## Appendix: Low-friction escape rate for $n$ strongly coupled modes

### A.1 Premises

**P1. Dynamics.** There are $n$ classical degrees of freedom with mass-weighted coordinates $q_i$, momenta $p_i$ and energy $H=\sum_i p_i^2/2+U(q)$. They obey

$$dq_i=p_i\,dt,\qquad dp_i=-\frac{\partial U}{\partial q_i}\,dt-\gamma_i p_i\,dt+\sqrt{2\gamma_i k_BT}\,dW_i ,\tag{1}$$

with constant damping rates $\gamma_i\ge0$ and independent Wiener processes $W_i$. The potential has a minimum $U=0$ and an exit over a saddle of height $E_b$ with one unstable direction. The well is the region on the minimum's side of a dividing surface through the saddle, and a trajectory that leaves it does not return. We write

$$\beta=\frac1{k_BT},\qquad b=\beta E_b,\qquad \gamma_\Sigma=\sum_i\gamma_i>0 .$$

**P2. Fast energy sharing.** Anharmonic coupling spreads the system uniformly over each energy shell of the well, in a time short compared with every time in which friction, noise or escape changes the energy distribution. This is the meaning of strong coupling here. Averages at fixed energy are then microcanonical, with phase volume and density of states

$$\Phi(E)=\int_{\rm well}d^nq\,d^np\;\theta(E-H),\qquad \Omega(E)=\Phi'(E),\tag{2}$$

where $\theta$ is the unit step.

**P3. Harmonic volumes.** Phase volumes are those of the harmonic expansions of $U$, with frequencies $\omega_1,\dots,\omega_n$ at the minimum and stable frequencies $\omega_2^\ddagger,\dots,\omega_n^\ddagger$ at the saddle.

**P4. Absorbing threshold.** The system escapes as soon as its energy reaches $E_b$. Section A.5 drops this premise and derives the condition under which it holds.

### A.2 Diffusion in energy

Apply Itô's formula to $H$. The conservative terms of (1) cancel, and $\partial^2H/\partial p_i^2=1$ gives

$$dH=\sum_i\gamma_i\,(k_BT-p_i^2)\,dt+\sum_i\sqrt{2\gamma_ik_BT}\;p_i\,dW_i .\tag{3}$$

By P2, $p_i^2$ may be replaced in the drift and in the variance by its average on the shell. Since $p_i\,\delta(E-H)=-\partial\theta(E-H)/\partial p_i$, integration by parts in $p_i$ yields

$$\langle p_i^2\rangle_E=\frac1\Omega\int_{\rm well}d^nq\,d^np\;p_i^2\,\delta(E-H)=\frac{\Phi(E)}{\Omega(E)}\tag{4}$$

for every $i$. The drift $A$ and the diffusion coefficient $D$, defined as half the variance per unit time, are therefore

$$A=\gamma_\Sigma\left(k_BT-\frac\Phi\Omega\right),\qquad D=\gamma_\Sigma k_BT\,\frac\Phi\Omega .$$

The damping rates enter through their sum, however it is divided among the coordinates.

The energy distribution $P(E,t)$ obeys the Fokker–Planck equation $\partial_tP=-\partial_EJ$ with flux $J=AP-\partial_E(DP)$. Put $P=\Omega e^{-\beta E}f$. Then

$$\partial_E(DP)=\gamma_\Sigma e^{-\beta E}\left[(k_BT\,\Omega-\Phi)f+k_BT\,\Phi\,\partial_Ef\right].$$

The term proportional to $f$ equals $AP$, which leaves

$$J=-\gamma_\Sigma k_BT\,\Phi(E)\,e^{-\beta E}\,\partial_Ef .\tag{5}$$

### A.3 Flux over population

Inject systems at $E=0$ and remove them at $E_b$. The rate is defined as $k=J/N$, where $N$ is the stationary population of the well. In the stationary state $J$ is independent of $E$, and P4 sets $f(E_b)=0$. Integration of (5) gives

$$f(E)=\frac{\beta J}{\gamma_\Sigma}\int_E^{E_b}\frac{e^{\beta E'}}{\Phi(E')}\,dE' .$$

Insert this in $N=\int_0^{E_b}\Omega e^{-\beta E}f\,dE$ and exchange the order of integration:

$$\frac1k=\frac{\beta}{\gamma_\Sigma}\int_0^{E_b}dE\,\frac{e^{\beta E}}{\Phi(E)}\int_0^EdE'\,\Omega(E')\,e^{-\beta E'} .\tag{6}$$

This result uses P1, P2 and P4.

### A.4 Harmonic modes

Under P3, scale each normal coordinate by its frequency. The region $H<E$ becomes a ball of radius $\sqrt{2E}$ in $2n$ dimensions, so that

$$\Phi(E)=\frac{(2\pi E)^n}{n!\,\prod_i\omega_i},\qquad Z=\int_0^\infty\Omega\,e^{-\beta E}dE=\frac{(2\pi k_BT)^n}{\prod_i\omega_i}.\tag{7}$$

The frequencies cancel in (6). With $x=\beta E$, the inner integral is proportional to

$$\int_0^xt^{n-1}e^{-t}dt=(n-1)!\;e^{-x}\sum_{m=n}^\infty\frac{x^m}{m!},$$

an identity that holds because both sides vanish at $x=0$ and have the same derivative. Integrating term by term,

$$\frac{\gamma_\Sigma}{k}=n!\int_0^b\sum_{m=n}^\infty\frac{x^{m-n}}{m!}\,dx=n!\sum_{m=n}^\infty\frac{b^{\,m-n+1}}{(m-n+1)\,m!}.$$

With $l=m+1$ this becomes

$$k=\frac{k_\infty}{S},\qquad S=\sum_{l=n+1}^\infty\frac{e^{-b}b^l}{l!}\,\frac{l}{l-n},\tag{8}$$

where

$$k_\infty=\gamma_\Sigma\,\frac{b^n}{n!}\,e^{-b}=\gamma_\Sigma\,\frac{\Phi(E_b)}{Z}\,e^{-b}.\tag{9}$$

The sum $S$ carries Poisson weights of mean $b$. To expand it for large $b$ at fixed $n$, write

$$\frac l{l-n}=1+\frac n{l+1}+\frac{n(n+1)}{(l-n)(l+1)} .$$

Summed over all $l\ge0$, the first two terms give $1+n(1-e^{-b})/b$. The terms with $l\le n$, which $S$ lacks, amount to $e^{-b}$ times a polynomial in $b$. For $l>n$ the last term is at most $n(n+1)(n+3)/[(l+1)(l+2)]$, so it contributes at most $n(n+1)(n+3)/b^2$. Hence $S=1+n/b+O(b^{-2})$, and $k\to k_\infty$ for $E_b\gg nk_BT$.

If each mode is damped at rate $\gamma$, then $\gamma_\Sigma=n\gamma$. If a single mode is damped, $\gamma_\Sigma=\gamma$. The low-friction rates are

$$k_\infty=\gamma\left(\frac{E_b}{k_BT}\right)^ne^{-E_b/k_BT}\times\begin{cases}1/(n-1)!&\text{each mode damped,}\\[2pt]1/n!&\text{one mode damped.}\end{cases}\tag{10}$$

### A.5 Turnover

Now drop P4 and take $n\ge2$. Let $q_u$ be the unstable coordinate at the saddle. The outward flux on the shell $E>E_b$ is the phase-space integral of $\delta(q_u)\,p_u\theta(p_u)\,\delta(E-H)$. Integration over $p_u$ removes the energy delta function and leaves the phase volume of the stable modes,

$$\Phi^\ddagger=\frac{[2\pi(E-E_b)]^{n-1}}{(n-1)!\,\prod_j\omega_j^\ddagger}.$$

By P2 the shell empties at the RRKM rate $\Phi^\ddagger/\Omega$. Its thermal average is the transition-state rate

$$k_{\rm TST}=\frac1Z\int_{E_b}^\infty\Phi^\ddagger e^{-\beta E}dE=\nu\,e^{-b},\qquad \nu=\frac{\prod_i\omega_i}{2\pi\prod_j\omega_j^\ddagger}.\tag{11}$$

Above the threshold the stationary balance is $\partial_EJ=-\Phi^\ddagger e^{-\beta E}f$. Put $y=\beta(E-E_b)$, so that $\Phi^\ddagger=\beta Z\nu\,y^{n-1}/(n-1)!$. For $b\to\infty$ at fixed $y$, $\Phi(E)$ in (5) tends to $\Phi(E_b)$. With primes denoting $d/dy$, the balance becomes

$$\rho\,(f''-f')=\frac{y^{n-1}}{(n-1)!}\,f,\qquad \rho=\frac{k_\infty}{k_{\rm TST}}=\frac{\gamma_\Sigma\,b^n}{n!\,\nu}.\tag{12}$$

Below the threshold the flux is constant. If $f\to1$ inside the well, the population is $Z$, and (5) gives $f=1-(k/k_\infty)e^y$. Let $s=-f'(0)/f(0)$ for the bounded solution of (12) on $y>0$. Continuity of $f$ and $f'$ at $y=0$ requires $s=k/(k_\infty-k)$, or

$$k=k_\infty\,\frac{s}{1+s}.\tag{13}$$

**Small $\rho$.** The substitution $y=\ell z$ with $\ell=[(n-1)!\,\rho]^{1/(n+1)}$ turns (12) into

$$f_{zz}-\ell f_z=z^{n-1}f .$$

As $\ell\to0$ this equation loses its parameter, so $s$ grows as $1/\ell$ and $k\to k_\infty$. Premise P4 thus holds for $\ell\ll1$, and (10) is valid under P1–P3 with $b\gg n$ and $\ell\ll1$.

**Large $\rho$.** Multiply (12) by $e^{-y}$ and integrate:

$$\rho\,s\,f(0)=\int_0^\infty\frac{y^{n-1}e^{-y}}{(n-1)!}\,f\,dy .$$

As $\rho\to\infty$ the bounded solution tends to a constant at fixed $y$. Therefore $s\to1/\rho$ and $k\to k_{\rm TST}$.

We define the turnover friction by the intersection of these two limits, $\rho=1$. With each mode damped it is

$$\gamma_\times=\frac{(n-1)!\;\nu}{b^{\,n}}.\tag{14}$$

Compared with a single degree of freedom of the same $b$ and $\nu$, it is lower by the factor $(n-1)!/b^{n-1}\le(n/b)^{n-1}$, which is small for $b\gg n$. Damping one of the $n$ modes instead of all of them raises $\gamma_\times$ by the factor $n$.

**Three modes.** For $n=3$, $\ell=(2\rho)^{1/4}$. Setting $f=e^{\ell z/2-z^2/2}h(z)$ gives $h_{zz}-2zh_z-2\mu h=0$ with $\mu=1/2+\ell^2/8$. Integration by parts shows that

$$h(z)=\int_0^\infty t^{\mu-1}e^{-t^2-2zt}\,dt$$

solves this equation, and the corresponding $f$ is bounded. In terms of Euler's gamma function, $h(0)=\tfrac12\Gamma(\mu/2)$ and $h_z(0)=-\Gamma(\mu/2+1/2)$. Hence

$$s=\frac2\ell\,\frac{\Gamma(3/4+\ell^2/16)}{\Gamma(1/4+\ell^2/16)}-\frac12 .\tag{15}$$

### A.6 Illustration: three coupled Josephson junctions

Consider a model array of three junctions in parallel, with phases $\varphi_j$. Each has critical current $I_c$, capacitance $C$ and bias current $\eta I_c$, with $0<\eta<1$. Neighbours are joined by an inductance $L$, and no flux is applied. With $E_J=\hbar I_c/2e$ and $\kappa=\hbar/(2eLI_c)$, the potential is, up to a constant,

$$\frac U{E_J}=-\sum_{j=1}^3(\cos\varphi_j+\eta\varphi_j)+\frac\kappa2\left[(\varphi_1-\varphi_2)^2+(\varphi_2-\varphi_3)^2\right].$$

The square bracket is a quadratic form $\varphi^T\Lambda\varphi$ with eigenvalues 0, 1 and 3. In the coordinates $q_j=\sqrt C\,(\hbar/2e)\,\varphi_j$, current conservation takes the form (1). A shunt resistance $R$ with its Johnson noise gives its junction the damping rate $\gamma=1/RC$.

For $\kappa>1$ every stationary point has equal phases. To see this, let $u_j=\varphi_j-\bar\varphi$ be the deviation from the mean phase, multiply $\partial U/\partial\varphi_j=0$ by $u_j$ and sum:

$$\kappa|u|^2\le\kappa\,u^T\Lambda u=-\sum_ju_j(\sin\varphi_j-\sin\bar\varphi)\le|u|^2 .$$

This forces $u=0$. The minimum lies at $\varphi_j=\arcsin\eta$ and the exit saddle at $\varphi_j=\pi-\arcsin\eta$. With $c=\sqrt{1-\eta^2}$ and $\omega_p^2=2eI_c/\hbar C$, the barrier is

$$E_b=6E_J\,(c-\eta\arccos\eta).$$

The squared frequencies are $\omega_p^2$ times $c$, $\kappa+c$ and $3\kappa+c$ at the minimum, and $\omega_p^2$ times $-c$, $\kappa-c$ and $3\kappa-c$ at the saddle, which therefore has one unstable direction.

We assume P2 and P3 for this array, together with the model parameters $I_c$ = 10 µA, $C$ = 20 pF, $L$ = 25 pH and $R$ = 10⁶ Ω. The results are those of this model. At $\eta$ = 0.9 and $T$ = 3 K,

- $\kappa$ = 1.32 and $b$ = 14.3;
- $\omega_1$, $\omega_2$, $\omega_3$ = 2.57 × 10¹⁰, 5.16 × 10¹⁰, 8.16 × 10¹⁰ s⁻¹;
- $\gamma$ = 50000 s⁻¹;
- $\nu$ = 6.45 × 10⁹ s⁻¹ and $k_{\rm TST}$ = 4030 s⁻¹.

| Quantity | Each junction shunted | One junction shunted |
|---|---|---|
| $k_\infty$ from (10), s⁻¹ | 45.5 | 15.2 |
| $k$ from (8): finite $b$, absorbing threshold, s⁻¹ | 34.8 | 11.6 |
| $\rho$ | 0.0113 | 0.00376 |
| $\ell$ | 0.388 | 0.295 |
| $k$ from (13) and (15): large $b$, finite $\rho$, s⁻¹ | 25.7 | 9.82 |
| Turnover friction $\gamma_\times$, s⁻¹ | 4.43 × 10⁶ | 1.33 × 10⁷ |
| Shunt resistance at turnover, Ω | 1.13 × 10⁴ | 3760 |

Both arrangements lie on the low-friction side, $\rho<1$. Taken separately, the finite barrier multiplies the limiting rate (10) by 0.76, and the finite escape rate above threshold multiplies it by 0.56 with three shunts and by 0.65 with one. With three shunts the turnover friction is lower than that of a single degree of freedom with the same $b$ and $\nu$ by the factor $b^2/2$ = 102.

The plot below shows the large-$b$ rate from (13) and (15) against the damping rate $\gamma$ for both arrangements, at fixed $\eta$ = 0.9 and $T$ = 3 K. The passage from the low-friction limit $k_\infty$ to the plateau $k_{\rm TST}$ spreads over several decades of $\gamma$, and at $\gamma_\times$, where the two limits cross, the rate is only 0.18 times $k_{\rm TST}$. Shunting one junction instead of all three shifts the whole curve to higher friction by the factor 3.

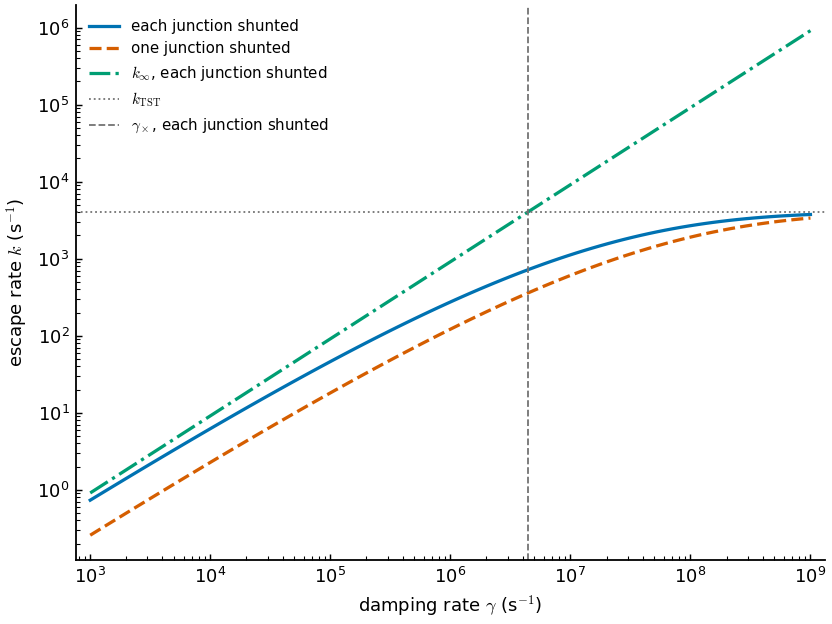

